\section{Power-law stress relaxation in an ageing amorphous film}

An amorphous film adheres to a rigid substrate at constant temperature. Its in-plane stress is equibiaxial, $\sigma_{xx}=\sigma_{yy}=\sigma$, with tension positive, and its free surface gives $\sigma_{zz}=0$. Strains are small. The film is elastically isotropic, with constant Young modulus $E$ and Poisson ratio $\nu$, and flows as an incompressible Newtonian liquid of shear viscosity $\eta$. Ageing changes $\eta$ but adds no densification strain.

\subsection*{One stress and one defect population}

The smallest model has two variables: the stress $\sigma(t)$ and the concentration $x(t)$ of flow defects, which are sites with excess free volume. The concentration is measured relative to its initial value, so $x(0)=1$.

Hooke's law gives the in-plane elastic strain
\begin{equation}
\varepsilon^{\mathrm{el}}=\frac{\sigma-\nu\sigma}{E}=\frac{\sigma}{M},
\qquad M=\frac{E}{1-\nu}.
\end{equation}
Viscous flow follows the deviatoric stress, $\dot\varepsilon^{\mathrm{v}}_{ij}=s_{ij}/(2\eta)$. The mean stress is $2\sigma/3$, so $s_{xx}=\sigma/3$ and
\begin{equation}
\dot\varepsilon^{\mathrm{v}}_{xx}=\frac{\sigma}{6\eta}.
\end{equation}
The rigid substrate keeps the total in-plane strain constant. The elastic and viscous rates therefore add to zero:
\begin{equation}
\frac{\dot\sigma}{M}+\frac{\sigma}{6\eta}=0.
\label{eq:balance}
\end{equation}

Two premises describe ageing. The viscosity is inversely proportional to the defect concentration, $\eta=\eta_0/x$, and defects annihilate in pairs:
\begin{equation}
\dot x=-k x^2 .
\label{eq:pair}
\end{equation}
Since $\mathrm{d}(1/x)/\mathrm{d}t=k$, integration gives
\begin{equation}
x=\frac{1}{1+kt},\qquad \eta=\eta_0+rt,\qquad r=\eta_0 k .
\label{eq:ageing}
\end{equation}
The rate $r$ of viscosity rise has the dimension of a stress.

\subsection*{Closed solution}

With $\eta=\eta_0/x$, equation~\eqref{eq:balance} becomes $\dot\sigma=-M x\sigma/(6\eta_0)$. Division by equation~\eqref{eq:pair} removes the time:
\begin{equation}
\frac{\mathrm{d}\sigma}{\mathrm{d}x}=n\,\frac{\sigma}{x},
\qquad n=\frac{M}{6\eta_0 k}=\frac{M}{6r}.
\end{equation}
For an initial stress $\sigma_0$ the solution is $\sigma=\sigma_0x^n$, or
\begin{equation}
\sigma(t)=\sigma_0\left(1+\frac{rt}{\eta_0}\right)^{-M/(6r)} .
\label{eq:power}
\end{equation}
The exponent is the ratio of two times: the ageing time $1/k$ and the initial stress relaxation time $6\eta_0/M$.

\subsection*{Comparison with the general statement}

For any prescribed positive viscosity history, equation~\eqref{eq:balance} integrates to
\begin{equation}
\sigma(t)=\sigma_0\exp\left[-\frac{M}{6}\int_0^t\frac{\mathrm{d}t'}{\eta(t')}\right].
\label{eq:general}
\end{equation}
With $\eta=\eta_0+rt$ the integral is $r^{-1}\ln(1+rt/\eta_0)$, and equation~\eqref{eq:general} reproduces equation~\eqref{eq:power}. The power law thus needs the linear rise of viscosity, for which pair annihilation is one sufficient mechanism.

In the limit $r\to0$ at fixed $\eta_0$ and $t$, the viscosity stays at $\eta_0$ and
\begin{equation}
\sigma_{\mathrm{f}}(t)=\sigma_0\exp\left(-\frac{Mt}{6\eta_0}\right).
\label{eq:frozen}
\end{equation}
For $r>0$ and $t>0$, $\ln(1+rt/\eta_0)<rt/\eta_0$. The ageing film therefore retains more stress than a film with the same $M$, $\eta_0$ and $\sigma_0$ but frozen viscosity.

\subsection*{Numbers for a model film}

Consider a model amorphous Pd--Si film at 450 K with an initial stress of 200 MPa. Its assumed parameters are $E=$ 90 GPa, $\nu=$ 0.4, $\eta_0=$ 10¹⁴ Pa\,s and $k=$ 2 × 10⁻⁴ s$^{-1}$. They give $M=$ 150 GPa, $r=$ 20 GPa and $n=$ 1.25. The initial relaxation time is 4000 s, and the ageing time is 5000 s. Equations~\eqref{eq:power} and~\eqref{eq:frozen} then give the following stresses.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $\eta/\eta_0$ & $\sigma$, ageing (MPa) & $\sigma_{\mathrm{f}}$, frozen (MPa)\\
\hline
4000 & 1.80 & 95.9 & 73.6\\
16000 & 4.20 & 33.3 & 3.66\\
64000 & 13.8 & 7.52 & 2.25 × 10⁻⁵\\
\hline
\end{tabular}
\end{center}

The halving times separate the two laws. Setting $\sigma=\sigma_0/2$ in equation~\eqref{eq:power} gives
\begin{equation}
t_{1/2}=\frac{\eta_0}{r}\left(2^{1/n}-1\right),
\end{equation}
which is 3710 s here. At that moment the viscosity has grown by the factor $2^{1/n}$, while $r$ and $n$ are unchanged. The next halving therefore takes $2^{1/n}t_{1/2}$, or 6450 s. Each later halving is longer than the one before it by the same factor, 1.74. With frozen viscosity, every halving takes $(6\eta_0/M)\ln2$, or 2770 s.

The comparison of halving times is illustrated by plotting both stresses on a logarithmic scale against time, with $\sigma_0=$ 200 MPa, $M=$ 150 GPa, $\eta_0=$ 10¹⁴ Pa\,s and, for the ageing film, $k=$ 2 × 10⁻⁴ s$^{-1}$. The frozen-viscosity curve is a straight line, so its halvings are equally spaced, whereas the ageing curve flattens and takes longer to fall from $\sigma_0/2$ to $\sigma_0/4$ than from $\sigma_0$ to $\sigma_0/2$.

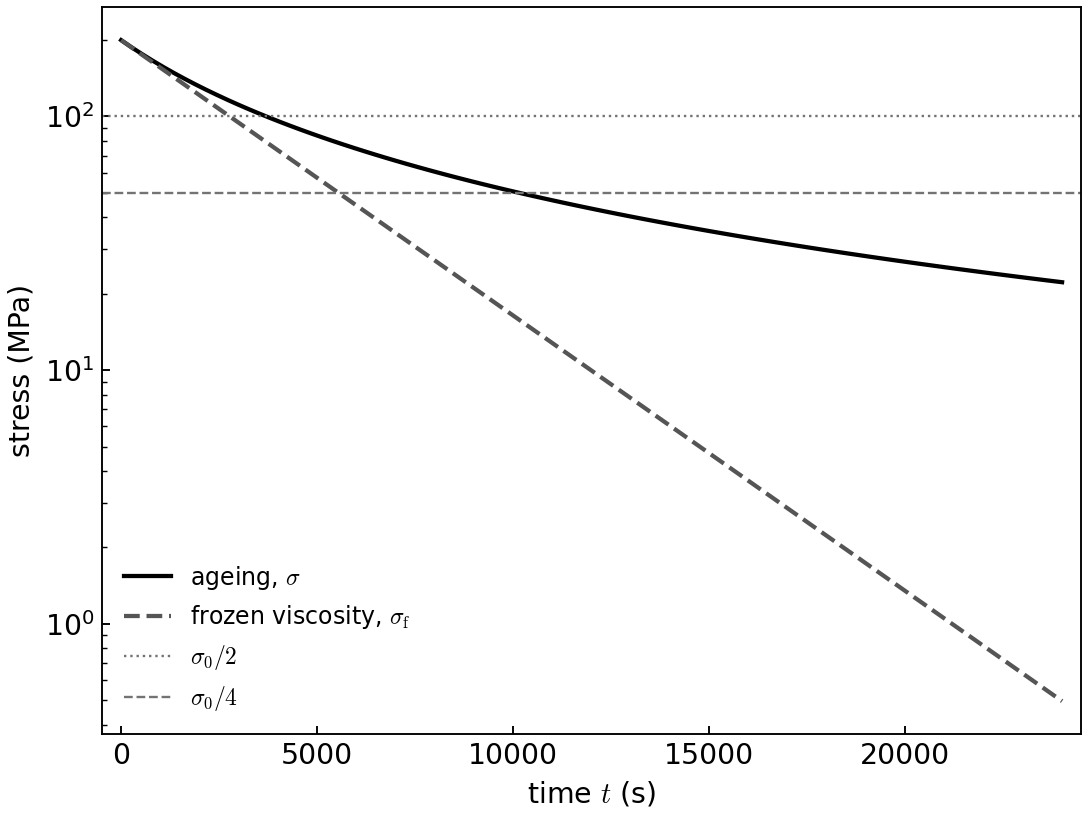

The same argument applies to any later starting time $t_1$. Since $\eta(t)=\eta(t_1)+r(t-t_1)$, the stress obeys
\begin{equation}
\frac{\sigma(t)}{\sigma(t_1)}=\left[\frac{\eta(t_1)}{\eta(t)}\right]^{M/(6r)} .
\end{equation}
Earlier ageing along this linear history changes the time scale of the remaining relaxation but leaves its exponent unchanged.